# Plated tin thickness for a reflowed microbump cap

## Problem

A pillar with a flat circular top face of radius $a$ fills the bottom of a cylindrical resist opening of the same radius. I plate pure tin onto this face from a tin(II) bath to a thickness $H$, strip the resist and melt the tin. The melt forms a cap of height $h$, which I measure from the top face of the pillar to the apex.

The data follow. Entries marked as assumed are round parameters of a model solder and bath, and results that rest on them belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Pillar radius | $a$ | 5 µm | given |
| Target cap height | $h$ | 4 µm | given |
| Height tolerance | $\pm\delta$ | ±0.2 µm | given |
| Current density on the floor of the opening | $j$ | 20 mA/cm² | given |
| Excess current density in a neighbouring opening | $f$ | 10 % | given |
| Mass of a tin atom | $m$ | 118.71 amu | given |
| Electrons per deposited atom | $n$ | 2 | given |
| Gravitational acceleration | $g$ | 9.81 m/s² | given |
| Current efficiency | $\eta$ | 0.95 | assumed |
| Density of deposit and melt | $\rho$ | 7000 kg/m³ | assumed |
| Surface tension of the melt | $\gamma$ | 0.5 N/m | assumed |
| Young angle on the top face and the sidewall | $\theta_Y$ | 20° | assumed |

I work with four premises.

1. The deposit is a void-free cylinder with a flat top, and it stays below the top of the resist.
2. Reflow conserves the volume. No tin is lost or reacts with the pillar, and the deposit, the melt and the frozen cap have the same density.
3. The melt covers the whole top face, and its contact line is pinned at the rim.
4. The melt comes to rest in an axisymmetric shape set by a uniform surface tension, with gravity left out, and it keeps this shape on freezing.

The tasks are:

- **(a)** Derive the thickness $H$ needed for a cap of height $h$.
- **(b)** Evaluate it for the target cap and for a hemisphere.
- **(c)** Find the plating time for the target cap.
- **(d)** Find the thickness window that meets the tolerance, and decide whether the neighbouring bump meets it.
- **(e)** Find the range of thickness for which the rim holds the contact line.
- **(f)** Compare the hydrostatic pressure left out in premise 4 with the capillary pressure.

## Solution

### (a) Shape, volume and thickness

I put the $z$ axis on the axis of the pillar, pointing up, with $z=0$ on the top face, and write $r$ for the distance from the axis. Along a meridian of the free surface, $s$ is the arc length from the apex and $\psi$ is the angle by which the tangent has turned downward from the horizontal. Then $dr/ds=\cos\psi$ and $dz/ds=-\sin\psi$, and the two principal curvatures are $d\psi/ds$ and $\sin\psi/r$.

In a melt at rest without gravity, the excess pressure $\Delta p$ over the surroundings is uniform. The Young–Laplace law reads

$$\frac{d\psi}{ds}+\frac{\sin\psi}{r}=\frac{\Delta p}{\gamma}.$$

Multiplying by $r\cos\psi=r\,dr/ds$ turns both sides into derivatives:

$$\frac{d}{ds}\left(r\sin\psi\right)=\frac{\Delta p}{2\gamma}\,\frac{d}{ds}\left(r^2\right).$$

I integrate from the apex, where $r=0$, and obtain $\sin\psi=r/R$ with $R=2\gamma/\Delta p$. Putting this back into the Young–Laplace law gives $d\psi/ds=1/R$. The meridian is therefore a circular arc of radius $R$ centred on the axis, and the free surface is part of a sphere.

At a depth $u=h-z$ below the apex, the horizontal section of this sphere is a disc whose radius obeys

$$r^2=R^2-(R-u)^2=2Ru-u^2.$$

Pinning requires $r=a$ at $u=h$, which fixes the radius of the sphere:

$$R=\frac{a^2+h^2}{2h}. \tag{1}$$

I define the edge angle $\theta$ as the value of $\psi$ at the rim, so that it is measured through the melt from the top face. From $a=R\sin\theta$ and $h=R(1-\cos\theta)$ I get

$$\tan\frac{\theta}{2}=\frac{h}{a},\qquad \cos\theta=\frac{a^2-h^2}{a^2+h^2}. \tag{2}$$

The volume is the sum of the discs. With equation (1),

$$V=\pi\int_0^h\left(2Ru-u^2\right)du=\pi\left(Rh^2-\frac{h^3}{3}\right)=\pi\left(\frac{a^2h}{2}+\frac{h^3}{6}\right). \tag{3}$$

Each depth has a single disc, whether the cap is lower or higher than a hemisphere, so equation (3) covers both cases. By premise 2 this volume equals the plated volume $\pi a^2H$. Dividing by $\pi a^2$ gives the required thickness:

$$\boxed{H=\frac{h}{2}+\frac{h^3}{6a^2}} \tag{4}$$

Under premises 1 to 4, the relation between $H$ and $h$ contains neither the surface tension nor the density.

### (b) Target cap and hemisphere

For the target height, equation (4) gives

$$H=\frac{4\ \mu\mathrm{m}}{2}+\frac{(4\ \mu\mathrm{m})^3}{6\,(5\ \mu\mathrm{m})^2}=2\ \mu\mathrm{m}+0.427\ \mu\mathrm{m}=2.43\ \mu\mathrm{m}.$$

I therefore need **2.43 µm of plated tin**. The bump holds a volume of 191 µm³. Equations (1) and (2) give a sphere radius of 5.125 µm and an edge angle of 77.3°.

A hemisphere has $h=a$, hence $R=a$ and $\theta=\pi/2$. It needs

$$H=\frac{a}{2}+\frac{a}{6}=\frac{2a}{3}=3.33\ \mu\mathrm{m}.$$

To see whether reflow raises or lowers the top of the bump, I subtract equation (4) from $h$:

$$h-H=\frac{h\,(3a^2-h^2)}{6a^2}.$$

The cap is taller than the plated cylinder when $h<\sqrt3\,a$, which by equation (2) means $\theta<2\pi/3$. The top of the target bump rises by 1.57 µm.

### (c) Plating time

In a time $t$, a charge $jt$ passes through unit area of the floor of the opening. The fraction $\eta$ of this charge deposits tin, at $n$ elementary charges $e$ per atom, and each atom adds a volume $m/\rho$. Faraday's law then gives a constant growth rate $v$:

$$H=vt,\qquad v=\frac{\eta\,j\,m}{n\,e\,\rho}. \tag{5}$$

In SI units, $j$ is 200 A/m², $m$ is 1.97 × 10⁻²⁵ kg and $e$ is 1.60 × 10⁻¹⁹ C. The units of $v$ combine as

$$\frac{(\mathrm{C\,s^{-1}\,m^{-2}})(\mathrm{kg})}{(\mathrm{C})(\mathrm{kg\,m^{-3}})}=\mathrm{m\,s^{-1}}.$$

With the assumed efficiency and density, the model bath deposits 16.7 nm/s, and the plating time is

$$t=\frac{H}{v}=\frac{2.43\ \mu\mathrm{m}}{0.0167\ \mu\mathrm{m/s}}=145\ \mathrm{s}.$$

I can reach the same time by counting atoms. The cap contains $N=\rho V/m$, or 6.77 × 10¹² atoms, which require a charge $Q=neN/\eta$ of 2.28 × 10⁻⁶ C. The current into one opening, $\pi a^2j$, is 15.7 nA, and it delivers this charge in 145 s.

### (d) Thickness window and the neighbouring bump

At fixed radius, the derivative of equation (4) is

$$\frac{\partial H}{\partial h}=\frac{a^2+h^2}{2a^2}>0. \tag{6}$$

Since $H$ starts from zero and increases without bound, each positive thickness belongs to one cap height. The ends of the height tolerance thus map onto the ends of the thickness window, which I evaluate with equations (4) and (5):

| Case | Cap height (µm) | Plated thickness (µm) | Model plating time (s) |
|---|---|---|---|
| Lower limit | 3.80 | 2.27 | 136 |
| Target | 4.00 | 2.43 | 145 |
| Upper limit | 4.20 | 2.59 | 155 |

The thickness may fall short by 6.6 % or run over by 6.9 %. The two margins differ because of the term in $\delta^2$ in

$$H(h\pm\delta)-H(h)=\pm\frac{a^2+h^2}{2a^2}\,\delta+\frac{h\,\delta^2}{2a^2}\pm\frac{\delta^3}{6a^2}.$$

For the neighbouring bump I need the inverse of equation (4). With $x=h/a$, that equation becomes the cubic $x^3+3x=6H/a$. I substitute $x=2\sinh w$ and use $\sinh 3w=4\sinh^3w+3\sinh w$, which reduces the cubic to $\sinh 3w=3H/a$. Hence

$$h=2a\sinh\left[\frac13\,\operatorname{arsinh}\frac{3H}{a}\right]. \tag{7}$$

I take the neighbouring opening to have the same radius, current efficiency and plating time, with a current density $(1+f)j$. By equation (5) its deposit is thicker by the factor $1+f$ and measures 2.67 µm. Equation (7) gives a cap height of 4.29 µm. This exceeds the upper limit of 4.20 µm, so **the neighbouring bump is out of tolerance**. At a fixed plating time, the percentage margins on the thickness are also the margins on the local current density.

For small changes of both thickness and radius, I take the total differential of equation (4),

$$dH=\frac{a^2+h^2}{2a^2}\,dh-\frac{h^3}{3a^3}\,da,$$

and solve it for the relative change in height:

$$\frac{dh}{h}=S\,\frac{dH}{H}+(1-S)\,\frac{da}{a},\qquad S=\frac{3a^2+h^2}{3\,(a^2+h^2)}. \tag{8}$$

Here the opening and the pillar change radius together. Because $1/3<S<1$ for any positive $h$, a small relative error in thickness produces a smaller relative error in height. At the target, $S$ is 0.740 and the weight $1-S$ of the radius error is 0.260. For the neighbouring bump, equation (8) gives the first-order height $h(1+Sf)$ of 4.30 µm, against 4.29 µm from equation (7).

### (e) Range in which the rim holds the contact line

I call the contact line pinned if each small axisymmetric displacement away from the rim raises the interfacial energy to first order, with the tin volume fixed and the free surface spherical. By Young's relation, wetting unit area of the pillar changes the energy by $-\gamma\cos\theta_Y$. Up to a constant, the energy is

$$E=\gamma A-\gamma\cos\theta_Y\,A_w,$$

where $A_w$ is the wetted area and $A=2\pi Rh=\pi(a^2+h^2)$ is the area of the free surface.

*Retreat across the top face.* Let the contact radius shrink from $a$ to $a-\epsilon$, with $\epsilon>0$. Holding the volume in equation (3) fixed raises the height by $2ah\epsilon/(a^2+h^2)$. With equation (2), the free area then changes by $-2\pi a\epsilon\cos\theta$, while the wetted area changes by $-2\pi a\epsilon$. The energy changes by

$$\Delta E=2\pi a\gamma\epsilon\,(\cos\theta_Y-\cos\theta),$$

which is positive for $\theta>\theta_Y$.

*Advance down the sidewall.* This displacement requires an overhanging cap, $\theta>\pi/2$, since otherwise a sphere meeting the sidewall below the rim would cut through the pillar. Let the line move down by $\epsilon$. The spherical cap now encloses the tin and a slice of pillar of volume $\pi a^2\epsilon$. At fixed base radius, equation (3) and the expression for $A$ give $dA/dV=4h/(a^2+h^2)=2/R$. The free area therefore grows by $2\pi a^2\epsilon/R=2\pi a\epsilon\sin\theta$, and the wetted area grows by $2\pi a\epsilon$. The energy changes by

$$\Delta E=2\pi a\gamma\epsilon\,(\sin\theta-\cos\theta_Y),$$

which for an overhanging cap is positive when $\theta<\theta_Y+\pi/2$.

Together the two conditions give the pinning range

$$\theta_Y<\theta<\theta_Y+\frac{\pi}{2}. \tag{9}$$

For the assumed Young angle, the edge angle may lie between 20° and 110°. Equation (2) converts these limits to cap heights of 0.882 µm and 7.14 µm. Equation (4) then gives **plated thicknesses between 0.445 µm and 6.00 µm** for the model.

The whole tolerance window, the neighbouring bump and the hemisphere lie inside this range, so premise 3 is consistent with each of them. The upper limit of the edge angle is below $2\pi/3$, so by part (b) every pinned cap of this model is taller than the cylinder from which it formed.

To compare the pinned cap with its cylinder, I plot the cap height from equation (7) and the line $h=H$ against the plated thickness for $a$ = 5 µm, and mark the target thickness and the pinning limits for the assumed Young angle of 20°. Between the limits of 0.445 µm and 6.00 µm, the cap lies above the cylinder and its height grows ever more slowly with thickness. The curves cross at $H=\sqrt3\,a$, or 8.66 µm, beyond the upper limit, where the rim of the model no longer holds the contact line and equation (7) is only a formal continuation.

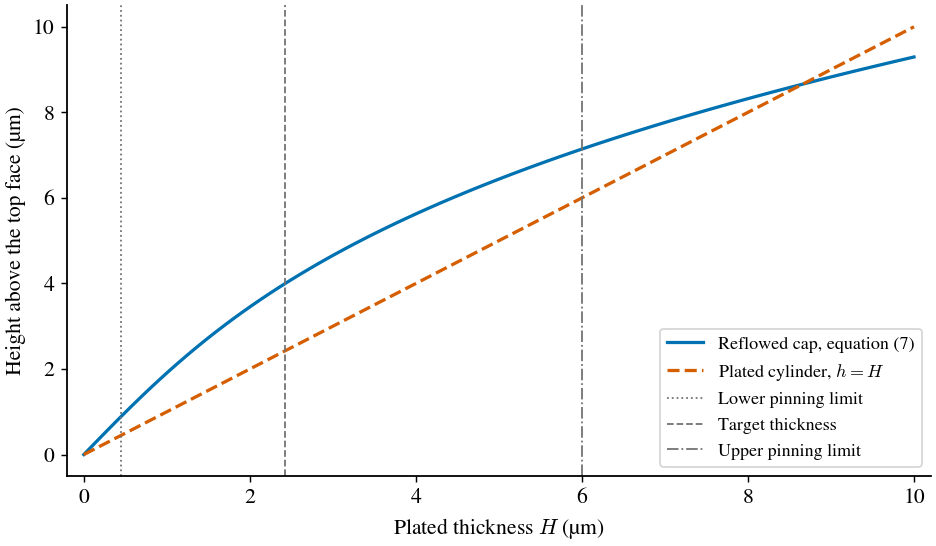

### (f) Hydrostatic and capillary pressure

With the assumed surface tension, the capillary pressure in the target cap is

$$\Delta p=\frac{2\gamma}{R}=\frac{2\times0.5\ \mathrm{N/m}}{5.125\ \mu\mathrm{m}}=195\ \mathrm{kPa}.$$

With gravity acting along $-z$, the pressure in the melt would increase from the apex to the base by $\rho gh$, which is 0.275 Pa for the assumed density. Using equation (1), the ratio of the two pressures is

$$\frac{\rho gh}{2\gamma/R}=\frac{\rho g\,(a^2+h^2)}{4\gamma}.$$

By the Young–Laplace law, this ratio is the fraction by which gravity would change the sum of the principal curvatures between apex and base, to first order in $g$. For the target cap of the model it is 1.4 × 10⁻⁶.